# Scaling the loss of a resistive line

A uniform line has series resistance $r$, inductance $l$ and capacitance $c$ per unit length. With dielectric loss left out, its attenuation constant takes the form

$$\alpha=\frac{r}{Z_0}\,F\!\left(\frac{\omega l}{r}\right),\qquad Z_0=\sqrt{l/c},$$

where $F$ is the same function for every such line. Suppose the strip is made four times wider and the return path is adjusted to keep $Z_0$. At low frequency $r$ is the dc value $r_{dc}$, which falls to a quarter. As long as $r$ stays close to $r_{dc}$, the formula predicts that the loss curve moves left by a factor of four and down by a factor of four.

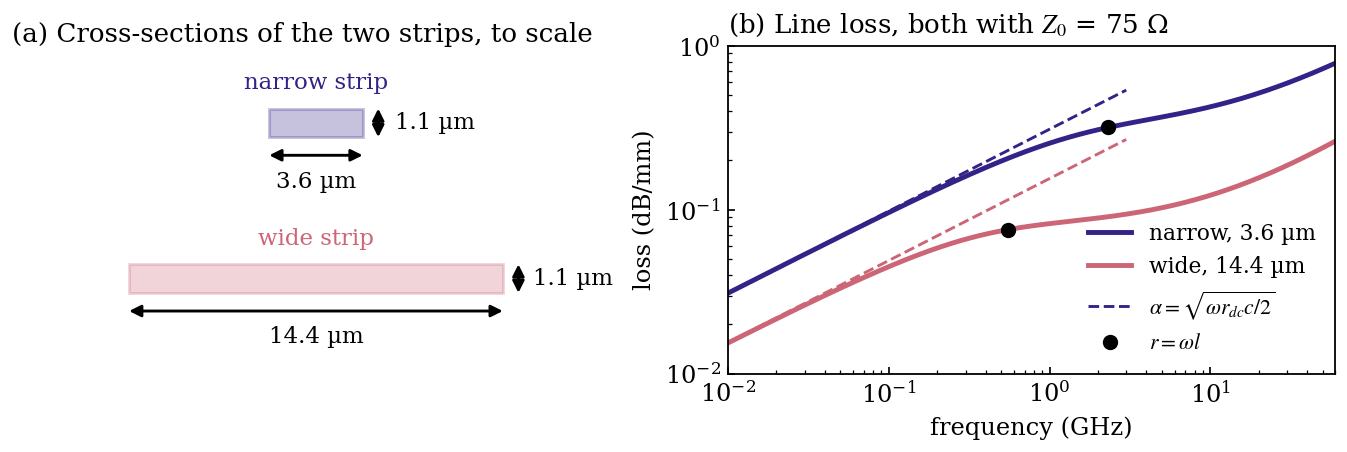

Follow the black dots in (b), where $r=\omega l$: from the dark blue curve to the salmon one, frequency and loss shrink by nearly the same factor. The part of the curve to the left of the dot makes the same diagonal move. Take the narrow strip's loss at 0.4 GHz, divide it by four, and you have the wide strip's loss at 0.1 GHz.

In this range, the benefit of width at a fixed frequency therefore depends on the local slope. If $\alpha\propto f^{\,s}$, the loss falls by $4^{\,1-s}$. Along the dashed lines $s=1/2$, so four times the metal only halves the loss. Where the curves flatten, the gap between them opens towards a factor of four.

It never quite gets there, because the skin effect and dielectric loss bend both curves upwards, and the diagonal move no longer maps one onto the other. The skin-effect resistance in this model varies as the inverse of width plus thickness, so at high frequency it falls only by $15.5/4.7\approx3.3$. The model joins the dc and skin-effect resistances by interpolation and neglects internal inductance, which would shift the dots somewhat.

**Use it.** Place the dot for a strip 7.2 µm wide, with the same thickness and $Z_0$. Start from the dark blue dot and halve both coordinates, then start from the salmon dot and double them. Both routes should land a little above 1 GHz, at about 0.15 dB/mm.

Run time: the calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
